Noise advantage of deviational phonon Monte Carlo

A film of thickness L lies between two black walls at T₁ = T + ΔT/2 and T₂ = T − ΔT/2, with ΔT > 0. Heat flow from wall 1 to wall 2 counts as positive. The model has these premises:

• Phonons move along +x or −x, all with speed v. Scattering reverses the direction with probability dx/λ per path element dx, conserves energy, and has the same λ for all modes.
• U(T) is the thermal energy per volume in equilibrium, without the zero-point part, and C = dU/dT. Half of the energy moves each way, so a wall at temperature T emits the energy flux J(T) = vU(T)/2. Walls absorb every phonon that reaches them.
• A Monte Carlo run follows N independent energy packets of equal magnitude from emission to absorption. Its relative error r is the standard deviation of the estimated heat flux divided by the true flux.

**Problem 1. Transmission of the film**

Find the steady heat flux q for emitted fluxes J₁ and J₂, and the probability τ that a packet crosses the film.

**Solution.** Let J₊(x) and J₋(x) be the magnitudes of the energy fluxes to the right and to the left. Each stream loses energy to the other by reversal:

dJ₊/dx = −(J₊ − J₋)/λ,  dJ₋/dx = −(J₊ − J₋)/λ.

The two derivatives are equal, so q = J₊ − J₋ does not depend on x. Hence J₊(x) = J₁ − qx/λ. At the right wall J₋(L) = J₂, which gives J₁ − qL/λ − q = J₂ and

q = τ(J₁ − J₂),  τ = 1/(1 + L/λ).

With J₂ = 0 the transmitted fraction of J₁ is τ, so τ is the crossing probability. By mirror symmetry it is the same from either wall. The flux q is linear in J₁ and J₂, and it vanishes when they are equal.

**Problem 2. Error of direct sampling**

Each packet starts at wall 1 with probability J₁/(J₁ + J₂), otherwise at wall 2. Find r.

**Solution.** Each packet carries the flux weight w = (J₁ + J₂)/N. Let Y = +1 if it crosses to the right, Y = −1 if it crosses to the left, and Y = 0 if it returns to its own wall. The estimate of q is w times the sum of all Y. Define the contrast

δ = (J₁ − J₂)/(J₁ + J₂).

Then ⟨Y⟩ = τδ. Since Y² = 1 for every crossing, ⟨Y²⟩ = τ. The mean estimate is Nwτδ = τ(J₁ − J₂), as required. For independent packets the variance is Nw²(τ − τ²δ²). Division by the squared mean gives

r² = (1/N) [1/(τδ²) − 1].

The packets crossing in opposite directions cancel in the mean, but their variances add.

**Problem 3. Small temperature difference**

Express δ through ΔT, and find how N must grow at fixed r. Evaluate the material factor for a Debye solid with Debye temperature Θ.

**Solution.** The factor v/2 cancels from δ. Expansion about T gives U(T₁) − U(T₂) = CΔT + O(ΔT³) and U(T₁) + U(T₂) = 2U + O(ΔT²). To lowest order,

δ = gΔT/(2T),  g = TC/U.

Inserting this in Problem 2 and keeping the leading term for ΔT → 0 gives

r = [2/(g√τ)] (T/ΔT)/√N,  N = 4T²/(g²τr²ΔT²).

At fixed r, T and τ, a tenfold smaller ΔT requires a hundredfold larger N.

For the Debye solid, U is proportional to T⁴F(y), where y = Θ/T and

F(y) = ∫₀^y x³/(eˣ − 1) dx.

Because dy/dT = −y/T, the logarithmic derivative of U is

g = 4 − yF′(y)/F(y) = 4 − y⁴/[(e^y − 1)F(y)].

**Problem 4. Sampling the deviation**

Subtract an equilibrium at a reference temperature T_ref, with emitted flux J_ref, and sample the remainder with signed packets. Find r for T₂ ≤ T_ref ≤ T₁.

**Solution.** By Problem 1 the reference equilibrium carries no net flux, and q is linear in the emitted fluxes. The deviations J₁ − J_ref and J₂ − J_ref therefore produce the full q. Their total magnitude is

A = |J₁ − J_ref| + |J₂ − J_ref|.

A packet starts at a wall with probability equal to that wall's share of A. It carries the weight A/N with the sign of the wall's deviation. Let Y now be the product of this sign and the crossing direction, with Y = 0 for a return. Again ⟨Y²⟩ = τ, while

⟨Y⟩ = τδ′,  δ′ = (J₁ − J₂)/A.

The calculation of Problem 2 then applies with δ′ in place of δ. Since U increases with T, a reference between the wall temperatures gives A = J₁ − J₂ and δ′ = 1. Therefore

r² = (1/N)(1/τ − 1) = L/(λN).

This contains no ΔT: the relative error stays finite as ΔT → 0. A positive packet moving right and a negative packet moving left both add to q, so the cancellation of Problem 2 is gone.

For equal r and τ < 1, the ratio of packet numbers is

G = N_direct/N_dev = (1/δ² − τ)/(1 − τ).

Packets from the two walls follow mirror-image random walks, so G is also the ratio of the expected numbers of scattering events.

**Problem 5. Two checks on the advantage**

(a) The reference lies at T + a, with a fixed and |a| > ΔT/2. What remains of the advantage? (b) The number of packets from each wall is fixed at its expected value, taken to be a whole number, instead of being drawn at random. Does the advantage persist?

**Solution.** (a) Both deviations now have the same sign. To first order in a and ΔT, A is proportional to |a − ΔT/2| + |a + ΔT/2| = 2|a|, and J₁ − J₂ is proportional to ΔT with the same factor. Hence

δ′ = ΔT/(2|a|),  r² = (1/N)[4a²/(τΔT²) − 1].

With a fixed, r diverges as ΔT → 0. The finite limit requires a reference between the wall temperatures, or an offset that shrinks at least in proportion to ΔT.

(b) With fixed starting numbers, the sole randomness is whether each packet crosses. Each packet contributes the variance τ(1 − τ), whichever wall it starts from. Division by the squared mean N²τ²δ² leaves

r² = (1 − τ)/(Nτδ²) for direct sampling,
r² = (1 − τ)/(Nτ) for deviational sampling with T₂ ≤ T_ref ≤ T₁.

For τ < 1 the ratio of packet numbers is 1/δ². The advantage persists and still grows as (T/ΔT)².

**Problem 6. A silicon film**

A silicon film has a mean temperature of 300 K and a difference of 0.1 K between its walls. Its thickness is 200 nm, and the assumed reversal length is λ = 100 nm. Find the number of packets for a relative error of 1 % by both methods, with the starting wall drawn at random. Then find the number for a deviational run whose reference is 1 K too high.

**Solution.** The Debye temperature is Θ = 645 K (compiled value, Råsander 2015), taken as constant. The steps are:

1. Transmission: τ = 1/(1 + L/λ) = 0.333.
2. Material factor: y = Θ/T = 2.15 and g = 1.94.
3. Contrast of direct sampling: δ = gΔT/(2T) = 3.24 × 10⁻⁴.
4. Direct sampling: N = [1/(τδ²) − 1]/r² = 2.86 × 10¹¹.
5. Deviational sampling with T_ref = T: N = (1/τ − 1)/r² = 20000.

The ratio is G = 1.43 × 10⁷. If direct sampling were given the smaller packet number of step 5, its standard deviation would be 37.8 times the heat flux sought.

For the misplaced reference, Problem 5(a) gives δ′ = 0.0500 and N = 1.20 × 10⁷. This is 600 times the number for the centred reference, but smaller than the direct number by a factor of 2.39 × 10⁴.

Direct sampling is compared here with deviational sampling, for a centred reference and for one 1 K too high, by the packet number N needed at each ΔT for a relative error of 1 %, with T = 300 K, L = 200 nm and λ = 100 nm held fixed and the starting wall drawn at random. Towards small ΔT the direct number and the number for the misplaced reference both grow as 1/ΔT², while the number for the centred reference stays constant. The curve for the misplaced reference meets the constant one at ΔT = 2 K, above which this reference lies between the wall temperatures.

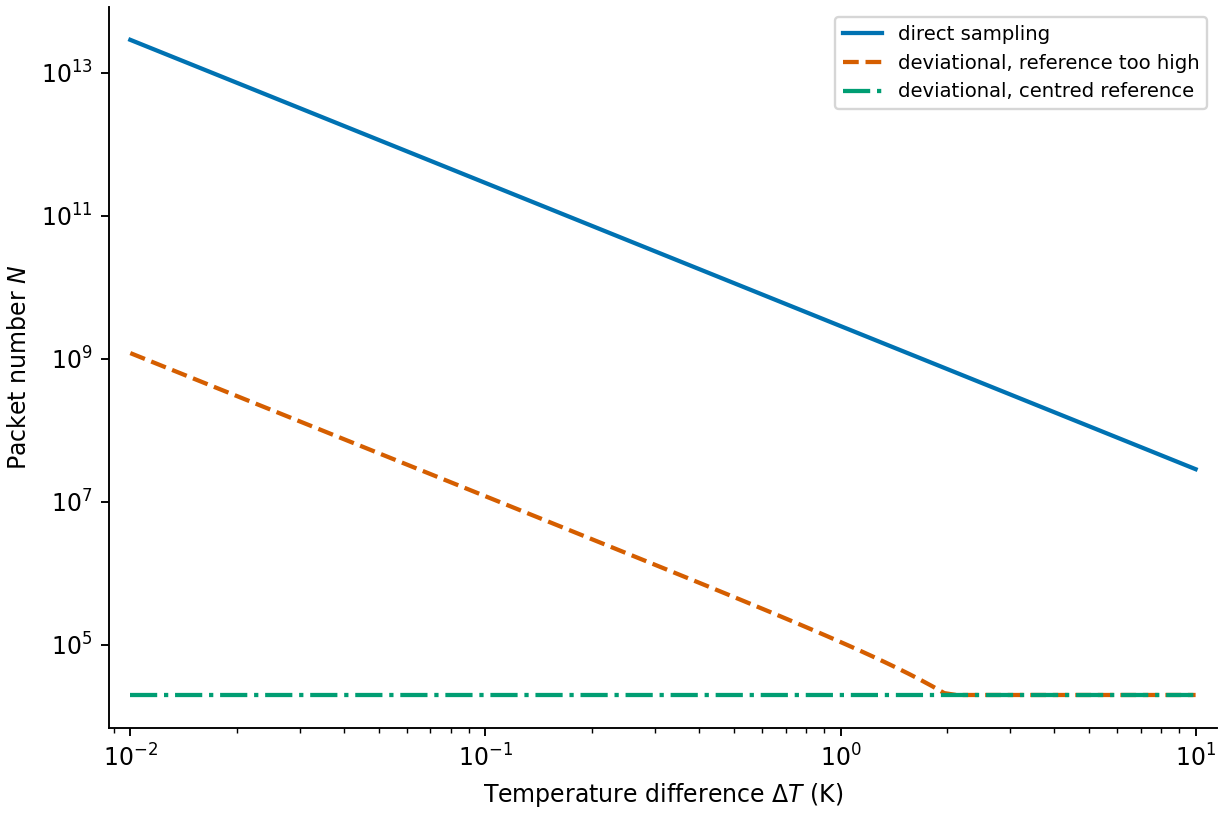

With the starting numbers at the walls fixed, the ratio of direct to centred deviational sampling is 1/δ² = 9.55 × 10⁶. These packet numbers belong to the model film with the assumed λ. The ratio 1/δ² does not depend on λ; within the model it follows from the Debye temperature, T and ΔT.